Student: Silicon is etched in cycles of a Cl₂ dose and a fixed ion-removal step, with the dose time set for the greatest mean etch rate. I am to predict how that time and that rate respond to pressure, overhead, temperature and depth removed per cycle. But a saturated surface gives the most etching per cycle, so why stop the dose short?

Lecturer: Because the rate is depth per time, and the cycle pays for every second of dosing. Let us fix a model. A flat surface has nₛ sites per unit area, each able to hold one Cl atom, and a fraction θ of them is filled. During the dose, of length t, the Cl₂ is an ideal Maxwellian gas at constant pressure p and temperature T. Molecules of mass m then arrive with the flux Γ = p/√(2πm k_B T), where k_B is Boltzmann's constant. A molecule sticks with probability s(1 − θ) and supplies two atoms. Nothing desorbs and nothing is etched during the dose. Thus

dθ/dt = k(1 − θ), with k = 2sΓ/nₛ.   (1)

Student: Two atoms need two sites. Why not (1 − θ)²?

Lecturer: That would describe a molecule needing two independently vacant sites. We take the first-order law as a premise, and our results belong to that law. We also assume that no chlorine adsorbs outside the dose, and that the ion step removes a depth E = E_max θ and leaves the surface free of chlorine. The ion step and the gas exchange together take an overhead t₀ > 0, independent of t. Every cycle starts at θ = 0, so the dose ends at θ = 1 − exp(−kt). With x = kt and a = kt₀, the mean rate is

R = E/(t + t₀) = E_max k [1 − exp(−x)]/(x + a).   (2)

Its derivative is

dR/dx = E_max k exp(−x) [1 + x + a − exp(x)]/(x + a)².

The bracket equals a at x = 0 and then falls steadily without bound. It therefore has one positive zero, which is the maximum of R. Marking optimum values with a star,

exp(x*) = 1 + x* + a.   (3)

Since x* is finite, the best surface is incompletely saturated.

Student: The unknown stands both inside and outside the exponential. Can I isolate it?

Lecturer: Put y = 1 + a + x*. Then (3) becomes (−y)exp(−y) = −exp(−1 − a). The Lambert function W(z) solves W exp(W) = z, and for −1/e < z < 0 it has two real branches, W₀ above −1 and W₋₁ below −1. A positive dose time requires y > 1, which selects the lower branch:

x* = −1 − a − W₋₁[−exp(−1 − a)].   (4)

The upper branch would give y < 1 and a negative time.

Student: I can't read a sign from that formula.

Lecturer: Then use the meaning of the maximum. Further dosing adds depth at the marginal rate dE/dt = E_max k exp(−x). While this exceeds the mean rate, continuing raises the mean, and once it is smaller, continuing lowers the mean. At the optimum the two are equal:

R* = E_max k exp(−x*).   (5)

To predict a sign, stand at the old optimum, make the change, and ask which of the two rates is now larger.

Student: That gives no sizes.

Lecturer: For sizes, differentiate (3) to get dx*/da = 1/[exp(x*) − 1] = 1/(x* + a). This is positive, so the best coverage θ* rises with a. Define

f = x*/(x* + a) = x*/[exp(x*) − 1],   g = a/[x*(x* + a)].

Here f = t*/(t* + t₀) is the share of the cycle spent dosing, and g = d ln x*/d ln a. From t* = x*/k, from (5), and from d ln a = d ln k + d ln t₀,

d ln t* = −(1 − g) d ln k + g d ln t₀,   (6)

d ln R* = d ln E_max + f d ln k − (1 − f) d ln t₀.   (7)

Being a share, f lies between 0 and 1. So does g: it is positive, and by (3) its denominator exceeds its numerator by x* exp(x*) − exp(x*) + 1. That function of x* vanishes at zero and has the positive derivative x* exp(x*). The signs in (6) and (7) thus hold for every a > 0.

Student: Give me a starting point to change.

Lecturer: For a model silicon surface I assume s = 0.05, nₛ = 10¹⁵ cm⁻² and E_max = 0.5 nm, so all the results below are the model's. Take p = 0.01 Pa, T = 300 K and m = 70.9 amu, with 1 s for the ion step and 3 s for gas exchange. Then Γ = 1.81 × 10¹⁶ cm⁻² s⁻¹, k = 1.81 s⁻¹ and a = 7.23. The optimum has x* = 2.36, t* = 1.31 s, θ* = 0.906 and R* = 5.12 nm/min. The response coefficients are f = 0.246 and g = 0.319. Now double the pressure.

Student: Then k doubles. I halve the dose time, reach the same coverage, and I am at the new optimum.

Lecturer: At that coverage the marginal rate has doubled. The mean rate has risen by less, because the overhead has not shrunk. You should keep dosing, so the best coverage goes up.

Student: Then the best time might even grow.

Lecturer: Equation (6) excludes that. The exponent of k lies between −1 and 0, so t* falls, but to more than half. Holding f and g at their starting values, we estimate a factor 2^(g − 1) = 0.624 for the time and 2^f = 1.19 for the rate. Solving (3) with a doubled gives t* = 0.805 s, a factor 0.617, and θ* = 0.946. The rate becomes 5.90 nm/min, a factor 1.15.

Student: Your estimate promised more rate than you delivered.

Lecturer: Because f changes on the way. Its reciprocal is the series 1 + x*/2 + x*²/6 + …, which increases with x*, so f falls as the pressure rises. There is also a ceiling. Since θ < 1 and t > 0, equation (2) gives R < E_max/t₀ = 7.50 nm/min. At this overhead no pressure can raise the rate to that ceiling, which exceeds our starting rate by a factor of about 1.46. Go back to the starting pressure and halve the overhead instead, by cutting the gas exchange to 1 s and leaving the ion step alone.

Student: I have saved time, so I can afford a longer dose.

Lecturer: At the old dose time the marginal rate is unchanged, while the mean rate has risen. You are already past the optimum, so the dose must be shortened. The estimates are a factor 2^(−g) = 0.801 for the time and 2^(1 − f) = 1.69 for the rate. Equation (3) gives t* = 1.03 s, a factor 0.792, and θ* = 0.846. The rate is 8.36 nm/min, a factor 1.63. Each cycle removes less, yet the gain exceeds the ceiling for raising the pressure.

How does the mean rate depend on the dose time in these three cases? The curves show (2) at T = 300 K and E_max = 0.5 nm for the starting point, with p = 0.01 Pa and t₀ = 4.0 s, for the doubled pressure and for the halved overhead. Either change moves the maximum to a shorter dose, but only the halved overhead lifts it above the original ceiling of 7.50 nm/min.

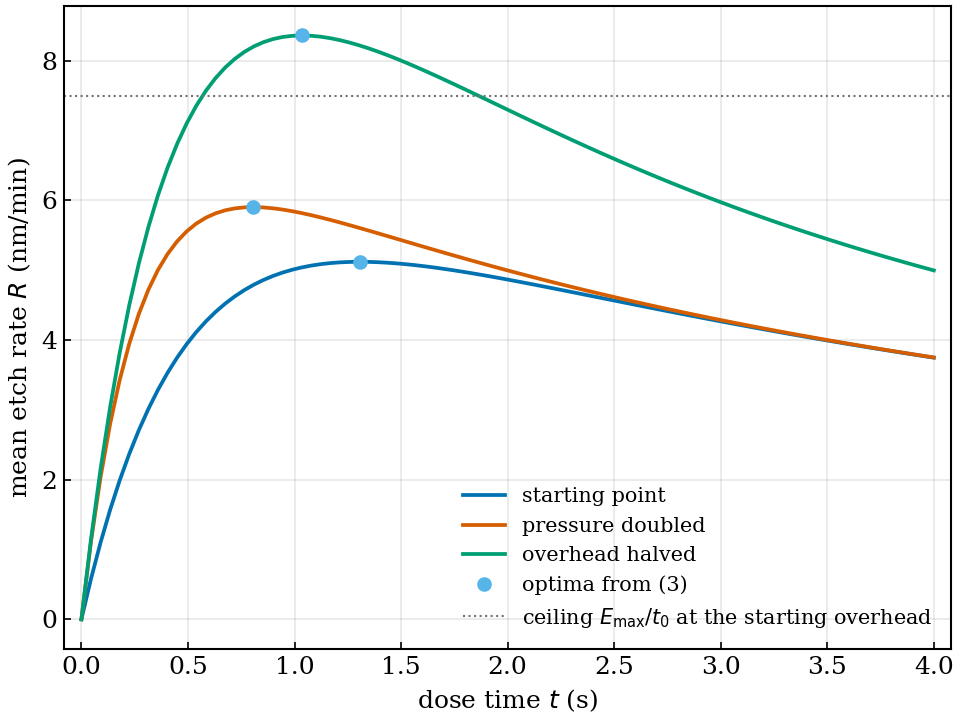

Student: So the overhead is the stronger lever, whatever the reactor?

Lecturer: That depends on a. By (7), a small fractional rise in k is weighted by f, and an equal fractional cut in t₀ by 1 − f. They tie at f = 1/2, where x* = a and hence exp(a) = 1 + 2a. The positive root is a = 1.26. Above it the overhead is the stronger lever, and below it the pressure is. If you double k and halve t₀ together, a and θ* stay the same, t* halves and R* doubles.

Student: You have treated pressure as free. Suppose that the doubled pressure takes longer to pump away. Could I end up slower?

Lecturer: Yes, and we can find the break-even point. By (5), equal rates at k and 2k require the new optimum to lie at x* + ln 2, with x* and k keeping their starting values. By (3), that optimum belongs to

a′ = 2 exp(x*) − 1 − x* − ln 2 = 2a + 1 + x* − ln 2.

The corresponding overhead is a′/(2k), which exceeds t₀ by

Δt₀ = (1 + x* − ln 2)/(2k) = 0.738 s.

Since R* falls with overhead, any longer addition turns the gain into a loss.

Student: Next I heat the gas from 300 K to 360 K at the starting pressure. The molecules move faster, so k rises and the dose gets shorter.

Lecturer: Their mean speed rises as √T, but at fixed pressure their number density falls as 1/T. With s and nₛ fixed, k therefore varies as 1/√T, and heating acts like a drop in pressure. Equations (6) and (7) give the temperature exponents (1 − g)/2 for t* and −f/2 for R*. They predict a dose longer by 6.4 % and a rate lower by 2.2 %. Solving (3) gives t* = 1.39 s, longer by 6.4 %, and a rate lower by 2.3 %.

Student: That sign depends on what you held fixed.

Lecturer: It does. At fixed number density, k varies as √T and both signs reverse. Or keep the pressure fixed, let the surface share the gas temperature, and assume s ∝ exp(−Eₐ/k_B T) with an activation energy Eₐ. Then d ln k/d ln T = Eₐ/(k_B T) − 1/2. A small temperature rise now increases R* if Eₐ exceeds k_B T/2, which is 12.9 meV at our starting temperature.

Student: Back at the starting point, let the ion step remove more, with k and t₀ unchanged. Each chlorinated site is worth more, so surely I should fill more of them.

Lecturer: Assume that E_max grows by 0.05 nm. The marginal and mean rates are multiplied by the same factor, so they remain equal at the old dose time. Accordingly E_max is absent from (3). The time and coverage stay put, and R* rises by 10 %.

Student: And if the extra 0.05 nm is sputtering, which takes place with or without chlorine?

Lecturer: Assume a sputtered depth Eₛ that is the same at every coverage, and write σ = Eₛ/E_max, so that E = E_max(θ + σ). This raises the mean rate and leaves the marginal rate alone, so the best dose gets shorter. Repeating the differentiation replaces (3) by

(1 + σ) exp(x*) = 1 + x* + a,   (8)

which has one positive root provided σ < a. Equation (5) still holds, because it equates the two rates. Differentiating (8) at σ = 0 gives dx*/dσ = −1/θ*. To first order the dose shortens by the fraction σ/(θ*x*) = 4.7 %, and the rate rises by σ/θ* = 11.0 %. Solving (8) gives 4.5 % and 11.1 %. Define the synergy as the share of the depth per cycle that the two steps would not remove separately, θ/(θ + σ). It falls from 1 to 0.900 at the new optimum.

Student: Drop the sputtering, and I still have an objection. You reset the timer after every change. If the Cl₂ flux drifts while the timer stays fixed, an unsaturated surface passes the drift on to the etched depth.

Lecturer: It does, with the sensitivity

∂ ln E/∂ ln k = x/[exp(x) − 1]   (9)

at fixed t. At the optimum this equals f, the same coefficient as in (7), because R is stationary in t and resetting the timer adds nothing to first order. A flux lower by 10 % should therefore reduce the depth per cycle by about 2.5 %. Evaluating 1 − exp(−x) at the reduced k gives 2.8 %.

Student: Then I would rather dose to θ = 0.99, where (9) is smaller.

Lecturer: That takes x = −ln(1 − θ) = 4.61, or a dose of 2.55 s. The same fall in flux then reduces the depth by 0.59 %. By (2), your mean rate at the original flux is 4.53 nm/min, which is 11.4 % below the maximum. That loss of throughput buys a depth error smaller by a factor of 4.7.